# Orthogonalisation hole and effective valence

**Setting.** Take a model of bcc Li with $Z=1$ valence electron per ion, an assumed cubic edge $a=$ 3.5 Å and an assumed Slater 1s core exponent $\zeta=$ 2.7$/a_0$, where $a_0$ is the Bohr radius. The volume per ion is $\Omega_0=a^3/2$, and the crystal volume is $\Omega$. Core orbitals on different ions are taken not to overlap, and to vanish outside the cores. Each occupied valence state is a single orthogonalised plane wave (OPW). Units are SI.

## A wrong attempt

*This attempt contains an error.*

1. The valence states fill a Fermi sphere with $k_F^3=3\pi^2Z/\Omega_0$.
2. Outside the cores, the crystal looks like point charges $Ze$ in a uniform background $-Ze/\Omega_0$.
3. The Ewald energy per ion is therefore
$$E=-\frac{M Z^2e^2}{8\pi\varepsilon_0 a}.$$
With lengths in units of $a$ and any $\eta>0$, the bcc lattice has
$$M=\frac{2\eta}{\sqrt\pi}+\frac{2\pi}{\eta^2}-\sum_{\mathbf R\ne0}\frac{\operatorname{erfc}(\eta R)}{R}-8\pi\sum_{\mathbf G\ne0}\frac{e^{-G^2/4\eta^2}}{G^2}=3.6392.$$
4. The screened point-charge form factor is $-Ze^2/[\varepsilon_0\Omega_0q^2\epsilon(q)]$, with $\epsilon(q)$ a given dielectric function.

Wrong answer: $E=$ −7.49 eV.

## The symptom

**Predict:** projecting the core out of a plane wave shortens it. What does normalisation then do to its amplitude outside the cores?

Let $P$ project onto the core orbitals of one spin, and let $p_k=\langle k|P|k\rangle$. Since $P^2=P$, the state $(1-P)|k\rangle$ has squared norm $1-p_k$. After normalisation, its density outside the cores is
$$\frac{1}{\Omega(1-p_k)}>\frac1\Omega\qquad(0<p_k<1).$$
The uniform background is thus stronger than $-Ze/\Omega_0$, and point charges $Ze$ cannot neutralise it.

**The faulty line is 2**, and lines 3 and 4 inherit its $Z$.

## The mended derivation

**Predict:** each OPW holds one electron. Where is the compensating deficit?

It lies in the cores. Extended through the whole crystal, the outer density would hold $1/(1-p_k)$ electrons, so the cores lack $p_k/(1-p_k)$. This is the orthogonalisation hole. Summing over both spins and the Fermi sphere gives, per ion,
$$Z^*=Z+\frac{2\Omega_0}{(2\pi)^3}\int_{k<k_F}\!d^3k\,\frac{p_k}{1-p_k}.$$

The missing electrons add a positive charge $(Z^*-Z)e$ to the ion's $Ze$. Treating ion and hole as one point charge gives $Z^*e$ in a background $-Z^*e/\Omega_0$, which is neutral. The radius $k_F$ still follows from $Z$, because it counts states.

For the core orbital $\sqrt{\zeta^3/\pi}\,e^{-\zeta r}$, the Fourier integral is $8\pi\zeta\sqrt{\zeta^3/\pi}/(\zeta^2+k^2)^2$. Its square divided by $\Omega_0$ is
$$p_k=\frac{64\pi\zeta^5}{\Omega_0(\zeta^2+k^2)^4}.$$

In the model, $p_0=$ 0.0706 and $Z^*=$ 1.067.

## The size of the error

**Predict:** which term suffers more, Ewald or screening?

The Ewald energy is quadratic in the point charge, while the form factor is linear:
$$E=-\frac{M Z^{*2}e^2}{8\pi\varepsilon_0a},\qquad v(q)=-\frac{Z^*e^2}{\varepsilon_0\Omega_0q^2\epsilon(q)}.$$

| Quantity | With $Z$ | With $Z^*$ | Shortfall in magnitude |
|---|---|---|---|
| Ewald energy per ion | −7.49 eV | −8.53 eV | 12.2% |
| Point charge in $v(q)$ | 1$\,e$ | 1.067$\,e$ | 6.32% |

The slip places the model's Ewald energy 1.04 eV per ion too high. At the same $\epsilon(q)$, it weakens the screened point-charge attraction by the smaller percentage at every $q>0$.

The shortfall in the Ewald energy is compared with that in the point charge of $v(q)$ as the core exponent $\zeta$ varies, with $Z=1$ and $a=$ 3.5 Å held fixed; the vertical line marks the model's $\zeta=$ 2.7$/a_0$. The Ewald energy suffers more throughout the range shown, and both shortfalls shrink as $\zeta$ grows and the core becomes more compact.

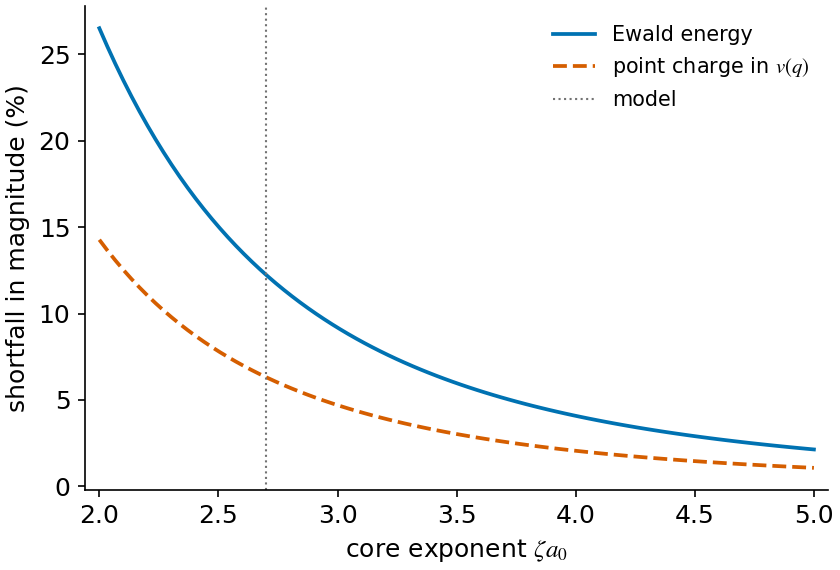

